\section*{Conventions}

I work with real orthonormal spin orbitals. The labels $i,j,k,m$ are occupied in the reference determinant $|0\rangle$, the labels $a,b,c,e$ are virtual, and $p,q,r,s$ are general. A label also stands for its annihilation operator, braces denote normal order with respect to $|0\rangle$, and sums over orbital labels are unrestricted. With $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$, the Fock matrix $f$ and $E_0=\langle0|H|0\rangle$, I write $H-E_0=F_0+F_1+W$, where
\begin{equation}
F_0=\sum_p f_{pp}\{p^\dagger p\},\quad
F_1=\sum_{ia}f_{ia}(a^\dagger i+i^\dagger a),\quad
W=\frac14\sum_{pqrs}\langle pq\|rs\rangle\{p^\dagger q^\dagger sr\}.
\end{equation}
This form presupposes that the occupied and virtual blocks of $f$ are diagonal. In Problems 1 to 4 the reference is a canonical Hartree--Fock (HF) determinant, so $F_1=0$ and the order of a quantity counts powers of $W$.

The rank of a determinant is the number of electrons in virtual orbitals. A triple is $|\Phi_{ijk}^{abc}\rangle=a^\dagger b^\dagger c^\dagger kji|0\rangle$, and the cluster operators, with antisymmetric amplitudes, are
\begin{equation}
T_1=\sum t_i^a\,a^\dagger i,\quad
T_2=\frac14\sum t_{ij}^{ab}\,a^\dagger b^\dagger ji,\quad
T_3=\frac1{36}\sum t_{ijk}^{abc}\,a^\dagger b^\dagger c^\dagger kji .
\end{equation}
For each excited determinant, $D$ is the sum of the emptied levels minus the sum of the filled levels, for example
\begin{equation}
D_{ijk}^{abc}=f_{ii}+f_{jj}+f_{kk}-f_{aa}-f_{bb}-f_{cc}.
\end{equation}
I assume that every virtual level lies above every occupied level, so $D<0$. CCSD means coupled cluster theory with $T=T_1+T_2$.

\section*{Problem 1. Nine terms}

Let the array $G_{i,jk}^{a,bc}$ be antisymmetric in $jk$ and in $bc$. Find the coefficient of a triple in
\begin{equation}
|G\rangle=\frac14\sum G_{i,jk}^{a,bc}\,a^\dagger b^\dagger c^\dagger kji|0\rangle,
\label{eq:G}
\end{equation}
and the overlap of $|G\rangle$ with $T_3|0\rangle$.

\paragraph{Solution.}
A given triple occurs $36$ times in the sum, once for each ordering of its occupied and virtual labels, with the sign of the permutations. The four orderings that differ by exchanges within $jk$ and within $bc$ give equal terms and cancel the factor $1/4$. Nine terms remain, one for each choice of the unpaired occupied and virtual label. With $P(i/jk)\,g(ijk)=g(ijk)-g(jik)-g(kji)$ for any array $g$, I get
\begin{equation}
\langle\Phi_{ijk}^{abc}|G\rangle=P(i/jk)P(a/bc)\,G_{i,jk}^{a,bc}.
\label{eq:nine}
\end{equation}
In the overlap I relabel the summation indices in each of the nine terms. The antisymmetry of $t_{ijk}^{abc}$ absorbs each minus sign, so the nine terms are equal:
\begin{equation}
\langle0|T_3^\dagger|G\rangle
=\frac1{36}\sum t_{ijk}^{abc}\,P(i/jk)P(a/bc)\,G_{i,jk}^{a,bc}
=\frac14\sum t_{ijk}^{abc}\,G_{i,jk}^{a,bc}.
\label{eq:overlap}
\end{equation}

\section*{Problem 2. The connected triples}

Find the order at which $T_1$, $T_2$ and $T_3$ begin, and the leading equation for $T_3$.

\paragraph{Solution.}
The amplitude equations are $\langle\Phi|e^{-T}(H-E_0)e^T|0\rangle=0$ for each excited determinant $\Phi$ included in $T$. The commutator $[F_0,T]$ contributes $-Dt$, with $t$ the amplitude of $\Phi$. Since $W|0\rangle$ consists of doubles, $T_2$ begins at first order, while $T_1$ and $T_3$ vanish at that order. Their second-order source is $[W,T_2]|0\rangle$, in which $T_2W|0\rangle$ has rank four and drops out. The leading equations are therefore
\begin{equation}
D_{ij}^{ab}t_{ij}^{ab}=\langle\Phi_{ij}^{ab}|W|0\rangle,\qquad
D_i^at_i^a=\langle\Phi_i^a|WT_2|0\rangle,
\label{eq:low}
\end{equation}
\begin{equation}
D_{ijk}^{abc}\,t_{ijk}^{abc}(\mathrm c)=\langle\Phi_{ijk}^{abc}|WT_2|0\rangle .
\label{eq:tcdef}
\end{equation}
The label (c) stands for connected. Both $T_1$ and $T_3$ begin at second order.

To evaluate Eq.~\eqref{eq:tcdef} I need the part of $W$ that raises the rank by one,
\begin{equation}
W_{+1}=\frac12\sum\langle bc\|ei\rangle\,b^\dagger c^\dagger i\,e
-\frac12\sum\langle ma\|jk\rangle\,a^\dagger kj\,m^\dagger .
\end{equation}
The operators $e$ and $m^\dagger$ annihilate $|0\rangle$, and anticommuting them through $T_2$ gives
\begin{equation}
eT_2|0\rangle=\frac12\sum_{jka}t_{jk}^{ea}\,a^\dagger kj|0\rangle,\qquad
m^\dagger T_2|0\rangle=\frac12\sum_{ibc}t_{im}^{bc}\,b^\dagger c^\dagger i|0\rangle .
\end{equation}
Reordering the first product into the form of Eq.~\eqref{eq:G} costs one sign, which I absorb by $t_{jk}^{ea}=-t_{jk}^{ae}$. The second product reorders without a sign. Equation~\eqref{eq:nine} then gives
\begin{equation}
D_{ijk}^{abc}\,t_{ijk}^{abc}(\mathrm c)=P(i/jk)P(a/bc)
\Big[\sum_e t_{jk}^{ae}\langle ei\|bc\rangle-\sum_m t_{im}^{bc}\langle ma\|jk\rangle\Big].
\label{eq:tc}
\end{equation}

\section*{Problem 3. How the triples reach the energy}

The matrix element $\langle0|WT_3|0\rangle$ vanishes, because $W$ lowers the rank by at most two. Construct an energy correction that accounts for the action of $T_3$ on the singles and doubles equations without solving them again.

\paragraph{Solution.}
I attach a Lagrange multiplier $\lambda$ to each amplitude equation and collect the multipliers in de-excitation operators $\Lambda_n$, built like $T_n^\dagger$:
\begin{equation}
L=\langle0|(1+\Lambda_1+\Lambda_2+\Lambda_3)\,e^{-T}(H-E_0)e^T|0\rangle,\qquad T=T_1+T_2+T_3 .
\end{equation}
At $T_3=\Lambda_3=0$ this is the CCSD Lagrangian, which is stationary in the singles and doubles variables at the CCSD solution. To first order in the added terms, the energy change is thus the value of those terms at the CCSD variables.

Three premises define my correction. The first is to hold the singles and doubles variables at their CCSD values. The second is to keep, for each of $\Lambda_1$, $\Lambda_2$ and $\Lambda_3$, the added terms of lowest order:
\begin{equation}
\delta L=\langle0|(\Lambda_1+\Lambda_2)WT_3|0\rangle+\langle0|\Lambda_3(F_0T_3+WT_2)|0\rangle .
\label{eq:dL}
\end{equation}
Stationarity in $\Lambda_3$ reproduces Eq.~\eqref{eq:tcdef}, now with the CCSD doubles, and makes the last bracket vanish.

The CCSD multipliers follow from the derivatives of $L$ with respect to the doubles and singles amplitudes. At lowest order these conditions read
\begin{equation}
D_{ij}^{ab}\lambda_{ij}^{ab}=\langle0|W|\Phi_{ij}^{ab}\rangle,\qquad
D_i^a\lambda_i^a=\langle0|\Lambda_2W|\Phi_i^a\rangle .
\end{equation}
They are the transposes of Eq.~\eqref{eq:low}, so $\Lambda_2=T_2^\dagger$ at first order and $\Lambda_1=T_1^\dagger$ at second order. My third premise is to make these replacements with the converged CCSD amplitudes. The result is the correction that turns CCSD into CCSD(T):
\begin{equation}
E_{(T)}=E_{[T]}+E_{ST},\quad
E_{[T]}=\langle0|T_2^\dagger WT_3(\mathrm c)|0\rangle,\quad
E_{ST}=\langle0|T_1^\dagger WT_3(\mathrm c)|0\rangle .
\label{eq:split}
\end{equation}
Adding the orders of the factors, I find that $E_{[T]}$ begins at order $1+1+2=4$ and the singles-triples term $E_{ST}$ at order $2+1+2=5$.

\section*{Problem 4. The working formula}

Write both terms of Eq.~\eqref{eq:split} in spin orbitals and combine them into one sum over triples.

\paragraph{Solution.}
All quantities are real, so I may transpose each matrix element. With Eq.~\eqref{eq:tcdef},
\begin{equation}
E_{[T]}=\langle0|T_3^\dagger(\mathrm c)WT_2|0\rangle
=\frac1{36}\sum D_{ijk}^{abc}\,\big[t_{ijk}^{abc}(\mathrm c)\big]^2\le0 .
\end{equation}
In $E_{ST}=\langle0|T_3^\dagger(\mathrm c)WT_1|0\rangle$ the rank must rise by two, which selects $W_{+2}=\frac14\sum\langle jk\|bc\rangle\,b^\dagger c^\dagger kj$. This operator has no contraction with $T_1$, so the product is disconnected. Moving $a^\dagger$ to the left past four operators costs no sign, and $W_{+2}T_1|0\rangle$ has the form of Eq.~\eqref{eq:G} with $G_{i,jk}^{a,bc}=t_i^a\langle jk\|bc\rangle$. Equation~\eqref{eq:overlap} gives
\begin{equation}
E_{ST}=\frac14\sum_{ijkabc}t_i^a\,\langle jk\|bc\rangle\,t_{ijk}^{abc}(\mathrm c).
\label{eq:EST}
\end{equation}
I define the disconnected triples by
\begin{equation}
D_{ijk}^{abc}\,t_{ijk}^{abc}(\mathrm d)=P(i/jk)P(a/bc)\,t_i^a\langle jk\|bc\rangle .
\label{eq:td}
\end{equation}
The middle form of Eq.~\eqref{eq:overlap} then joins the two terms:
\begin{equation}
E_{(T)}=\frac1{36}\sum_{ijkabc}t_{ijk}^{abc}(\mathrm c)\,D_{ijk}^{abc}\,
\big[t_{ijk}^{abc}(\mathrm c)+t_{ijk}^{abc}(\mathrm d)\big].
\label{eq:ET}
\end{equation}

Stationarity of Eq.~\eqref{eq:dL} in $T_3$ identifies the square bracket as the triples multiplier, $\lambda_{ijk}^{abc}=t_{ijk}^{abc}(\mathrm c)+t_{ijk}^{abc}(\mathrm d)$. Equation~\eqref{eq:ET} thus pairs one amplitude with one multiplier, and $t(\mathrm d)$ enters once. Squaring the bracket instead would count $E_{ST}$ twice and add a sixth-order term. Since $\Lambda_3$ begins at second order, the term $\langle0|\Lambda_3WT_3|0\rangle$ dropped by my second premise is also of fifth order, so $E_{(T)}$ does not complete the fifth order.

\section*{Problem 5. A reference that is not Hartree--Fock}

Extend Eq.~\eqref{eq:ET} to $f_{ia}\ne0$, counting $F_1$ as first order.

\paragraph{Solution.}
Off-diagonal elements $f_{ij}$ or $f_{ab}$ in the zeroth-order operator would couple different triples, and Eq.~\eqref{eq:tcdef} would become a linear system. I remove them by diagonalising the occupied and virtual blocks separately. These semicanonical orbitals span the same occupied and virtual spaces, so the reference state and the CCSD energy are unchanged.

The singles now begin at first order, with $D_i^at_i^a=D_i^a\lambda_i^a=f_{ia}$. The second-order triples source is still that of Eq.~\eqref{eq:tc}: $W_{+2}$ commutes with $T_1$, and $F_1$ first enters through $[[F_1,T_2],T_2]$, at third order. The doubles equation gains the term $F_1T_3$, of the same order as $WT_3$, so the energy gains $\langle0|T_2^\dagger F_1T_3(\mathrm c)|0\rangle$. The triples part of $F_1T_2|0\rangle$ has the form of Eq.~\eqref{eq:G} with $G_{i,jk}^{a,bc}=f_{ia}t_{jk}^{bc}$. Equation~\eqref{eq:ET} therefore holds with
\begin{equation}
D_{ijk}^{abc}\,t_{ijk}^{abc}(\mathrm d)=P(i/jk)P(a/bc)\big[t_i^a\langle jk\|bc\rangle+f_{ia}t_{jk}^{bc}\big].
\end{equation}
In this counting both disconnected contributions to the energy begin at fourth order.

\section*{Problem 6. A model of the $\pi$ bonds of CO}

Two sites, C and O, carry two $\pi$ orbitals each. Two bonds and two spins make four channels $\nu$, each with one orbital per site and one electron. The site energies are $+\Delta/2$ on C and $-\Delta/2$ on O, and the hopping element within a channel is $-\beta$. Two electrons repel with $U$ on the same site and with $V$ on different sites. For positive $\beta$, $\Delta$ and $K=U-V$, and $V\ge0$, find the HF solution with four equivalent channels and the Hamiltonian in its orbitals.

\paragraph{Solution.}
Let $z_\nu$ be $+1$ on C and $-1$ on O, and let $X_\nu$ move the electron of channel $\nu$ to the other site. With $Q=\frac12\sum_\nu z_\nu$ the site populations are $2+Q$ and $2-Q$, and the repulsion is $(2+Q^2)U+(4-Q^2)V$, a constant plus $KQ^2$. Dropping the constant, I have
\begin{equation}
H=-\beta\sum_\nu X_\nu+\Delta Q+KQ^2,\qquad
Q^2=1+\frac12\sum_{\nu<\nu'}z_\nu z_{\nu'} .
\end{equation}
In each channel I take
\begin{equation}
|i\rangle=\sin\frac\theta2\,|\mathrm C\rangle+\cos\frac\theta2\,|\mathrm O\rangle,\qquad
|a\rangle=\cos\frac\theta2\,|\mathrm C\rangle-\sin\frac\theta2\,|\mathrm O\rangle,
\end{equation}
and abbreviate $x=\cos\theta$, $y=\sin\theta$. The matrix elements are $z_{aa}=-z_{ii}=x$, $z_{ia}=y$, $X_{ii}=-X_{aa}=y$ and $X_{ia}=x$. The reference energy and its stationarity condition are
\begin{equation}
E_0=-4\beta y-2\Delta x+K(1+3x^2),\qquad
\Delta=\frac{2\beta x}{y}+3Kx .
\label{eq:HF}
\end{equation}
The right side of the condition rises monotonically from zero to infinity on $0\le x<1$, so there is one root.

Exciting one channel raises the diagonal energy by $\omega=2\beta y+\Delta x-3Kx^2=2\beta/y$. This rise also equals $f_{aa}-f_{ii}-\langle ia\|ia\rangle$. Two electrons in the same channel fill both of its sites, so $\langle ia\|ia\rangle=V$ and the orbital gap is
\begin{equation}
\varepsilon=f_{aa}-f_{ii}=\omega+V .
\end{equation}
The pair interaction $\frac K2z_\nu z_{\nu'}$ supplies three couplings,
\begin{equation}
g=\frac12Ky^2,\qquad u=Kxy,\qquad h=Kx^2 .
\end{equation}
Changing the state of two channels at once has the element $g$, which is the integral $\langle jk\|bc\rangle$ with $j,b$ in one channel and $k,c$ in another. Changing one channel while $n$ others are excited has the element $nu$, because the element vanishes for $n=0$ by the HF condition and each excited channel changes its diagonal $z$ by $2x$. A determinant of rank $n$ has the diagonal energy $E_0+n\omega+n(n-1)h$.

For a state in which each determinant of rank $n$ has the coefficient $w_n$, counting the channels that can change gives
\begin{equation}
\begin{split}
[(H-E_0)w]_n={}&\big[n\omega+n(n-1)h+n(4-n)g\big]w_n\\
&+n(n-1)u\,w_{n-1}+n(4-n)u\,w_{n+1}\\
&+\binom n2g\,w_{n-2}+\binom{4-n}2g\,w_{n+2}.
\end{split}
\label{eq:rec}
\end{equation}
In the site basis the nonzero off-diagonal elements of $H$ equal $-\beta$ and connect all $16$ determinants. By the Perron--Frobenius theorem the lowest state is nondegenerate and positive, hence symmetric in the channels. The lowest eigenvalue of the $5\times5$ problem \eqref{eq:rec} is therefore the full configuration interaction (FCI) correlation energy for one electron per channel.

\section*{Problem 7. The two triples terms in the model}

Derive the CCSD equations of the model, evaluate $E_{[T]}$ and $E_{ST}$, and determine their signs.

\paragraph{Solution.}
I give every single the amplitude $t_1$ and every double the amplitude $t_2$. Expanding $e^{T_1+T_2}|0\rangle$ yields $w_0=1$, $w_1=t_1$ and
\begin{equation}
w_2=t_2+t_1^2,\qquad w_3=t_1^3+3t_1t_2,\qquad w_4=t_1^4+6t_1^2t_2+3t_2^2 .
\end{equation}
Acting to the left, $e^{-T}$ maps the bras of rank at most two invertibly onto themselves. The CCSD equations are thus equivalent to $[(H-E_0)w]_n=E_cw_n$ for $n=0,1,2$, with $E_c$ the correlation energy:
\begin{align}
E_c&=6gw_2,\\
E_ct_1&=(\omega+3g)t_1+3uw_2+3gw_3,\\
E_cw_2&=g+2ut_1+(2\omega+2h+4g)w_2+4uw_3+gw_4 .
\label{eq:doubles}
\end{align}
The singles equation is linear in $t_2$, with the solution
\begin{equation}
t_2=-t_1\,\frac{\omega+3g+3ut_1-3gt_1^2}{3(u+gt_1)} ,
\label{eq:t2}
\end{equation}
which turns Eq.~\eqref{eq:doubles} into one equation for $t_1$.

There are four triples with one electron per channel, each with $D=-3\varepsilon$. In Eq.~\eqref{eq:tc}, six terms from the sum over $e$ contribute $ut_2/2$ each. Six terms from the sum over $m$ contribute the same, since $z_{ii}=-x$ cancels their minus sign. In Eq.~\eqref{eq:td}, three terms contribute $gt_1$ each. Hence
\begin{equation}
t(\mathrm c)=-\frac{2ut_2}{\varepsilon},\qquad t(\mathrm d)=-\frac{gt_1}{\varepsilon}.
\end{equation}
The factor $1/36$ in Eq.~\eqref{eq:ET} reduces the sum to the four distinct triples, and I obtain
\begin{equation}
E_{[T]}=-\frac{48u^2t_2^2}{\varepsilon},\qquad
E_{ST}=-\frac{24\,g\,u\,t_1t_2}{\varepsilon}.
\label{eq:model}
\end{equation}
For a root with $0<t_1<1$, Eq.~\eqref{eq:t2} makes $t_2$ negative, so $E_{ST}$ is positive and opposes $E_{[T]}$.

At fixed $\varepsilon$ the quantities $g$, $u$, $h$ and $V$ are of first order. The leading amplitudes are $t_2=-g/(2\varepsilon)$ and $t_1=-3ut_2/\varepsilon$, which give
\begin{equation}
E_{[T]}^{(4)}=-\frac{12u^2g^2}{\varepsilon^3},\qquad
E_{ST}^{(5)}=\frac{18u^2g^3}{\varepsilon^4}.
\end{equation}
The four and five powers of the interaction agree with the count in Problem 3. Both expressions contain $u^2=K^2x^2y^2$ and vanish in the nonpolar limit $\Delta\to0$.

\section*{Problem 8. Bond length and dipole of the CO model}

Take the assumed parameters $\Delta=10$ eV, $U=14$ eV and $V=10$ eV, independent of the bond length $R$. Let $\beta=\beta_0e^{-(R-R_0)/\ell}$, with the assumed values $\beta_0=3$ eV, $R_0=1.1$ \AA{} and $\ell=0.4$ \AA. A $\sigma$ frame adds the same function of $R$ to the energy of every method. Choose this function so that the total CCSD energy has its minimum at $R_0$, with an assumed curvature $\kappa=100$ eV/\AA$^2$. Assume unpolarisable cores of charge $q_e$ on C and $3q_e$ on O, where $q_e$ is the elementary charge. Find what $E_{ST}$ does to the energy, the bond length and the dipole of this model.

\paragraph{Solution.}
An added energy $\delta E(R)$ moves the minimum by $\delta R$, where $\kappa\,\delta R+d\,\delta E/dR=0$ to first order in $\delta E$. Since $d\beta/dR=-\beta/\ell$,
\begin{equation}
\delta R=\frac{\beta_0}{\kappa\ell}\,\frac{\partial\,\delta E}{\partial\beta}.
\label{eq:dR}
\end{equation}
I point the axis from C to O, so a positive dipole means that C is the negative end. The net charge on O is $q_e(1+Q)$, and the dipole operator is $q_eR(1+Q)$. A field $\mathcal E$ along the axis adds $-q_eR\mathcal E(1+Q)$ to $H$, which amounts to a constant and a shift of $\Delta$ by $-q_eR\mathcal E$. Defining the dipole as minus the field derivative of the energy, I get at fixed $R=R_0$
\begin{equation}
\mu=q_eR_0\Big(1+\frac{\partial E}{\partial\Delta}\Big),\qquad
\delta\mu=q_eR_0\,\frac{\partial\,\delta E}{\partial\Delta}.
\label{eq:mu}
\end{equation}
Because $E_0$ is stationary in $x$, the HF dipole is $q_eR_0(1-2x)$. For the other methods I take central differences with a step of 0.001 eV in $\Delta$ or $\beta$. At each point I solve Eq.~\eqref{eq:HF} and the amplitude equations again, so the orbitals relax and $f_{ia}$ stays zero.

At $R_0$, Eq.~\eqref{eq:HF} gives $x=0.5250$, from which $\omega=7.05$ eV, $\varepsilon=17.05$ eV, $g=1.45$ eV, $u=1.79$ eV and $h=1.10$ eV. I take the root of Eq.~\eqref{eq:doubles} between $0$ and $1/10$, which is $t_1=0.0328$. It gives $t_2=-0.0689$ and $E_c=-589.2$ meV. Equations~\eqref{eq:model}, \eqref{eq:dR} and \eqref{eq:mu} then yield the following changes relative to CCSD, with dipoles in debye (D).

\begin{center}
\begin{tabular}{lccc}
\hline
Added energy & $\delta E$ (meV) & $\delta R$ (pm) & $\delta\mu$ (D)\\
\hline
$E_{[T]}$ & $-42.6$ & $0.167$ & $0.0139$\\
$E_{ST}$ & $8.2$ & $-0.040$ & $-0.0056$\\
$E_{(T)}$ & $-34.4$ & $0.127$ & $0.0084$\\
$E_{\rm FCI}-E_{\rm CCSD}$ & $-57.6$ & $0.257$ & $0.0174$\\
\hline
\end{tabular}
\end{center}

The dipole of the model is $-0.264$ D in HF, $0.189$ D in CCSD, $0.198$ D in CCSD(T) and $0.207$ D in FCI. Its sign reverses between HF and CCSD, and the triples terms leave the CCSD sign unchanged.

The term $E_{[T]}$ lengthens the bond and raises the dipole, and $E_{ST}$ takes back part of both changes. It cancels 19 percent of the energy correction, 24 percent of the bond length shift and 40 percent of the dipole shift. Of the three quantities, the dipole correction of this model is the most sensitive to the singles-triples term.

At fixed $K$, Eq.~\eqref{eq:rec} does not contain $V$, so the CCSD and FCI correlation energies are independent of it, while both terms of Eq.~\eqref{eq:model} scale as $1/(\omega+V)$. With the assumed $V$, including $E_{ST}$ changes the energy error relative to FCI from $14.9$ meV to $23.2$ meV. With $V=0$ and the same $K$, it changes the error from $-45.5$ meV to $-25.6$ meV. The positive fifth-order term thus moves the model energy away from FCI in the first case, where $E_{[T]}$ falls short of the missing correlation energy, and towards FCI in the second, where $E_{[T]}$ overshoots it.

The energy error relative to FCI is plotted against $V$ for CCSD, CCSD with $E_{[T]}$ alone, and CCSD(T), at fixed $K=4.0$ eV, $\Delta=10$ eV and $R=R_0$. The CCSD error is constant, while the two corrected energies rise through the FCI value, with CCSD(T) higher by $E_{ST}$. Their errors are equal and opposite at $V=4.4$ eV, so the singles-triples term improves the model energy below this value and worsens it above.

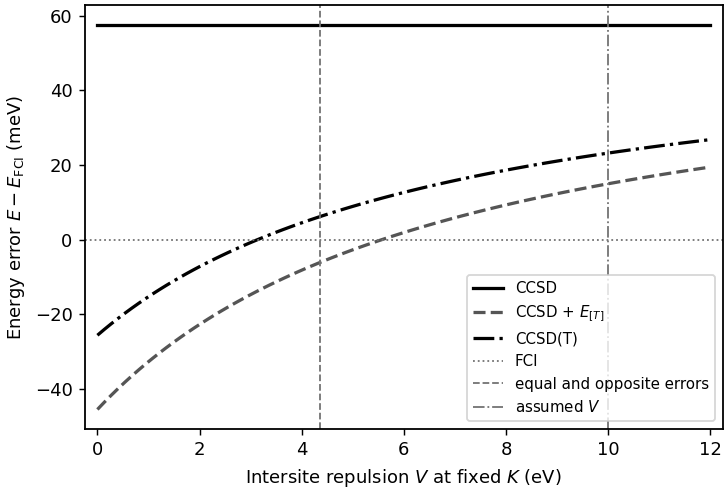

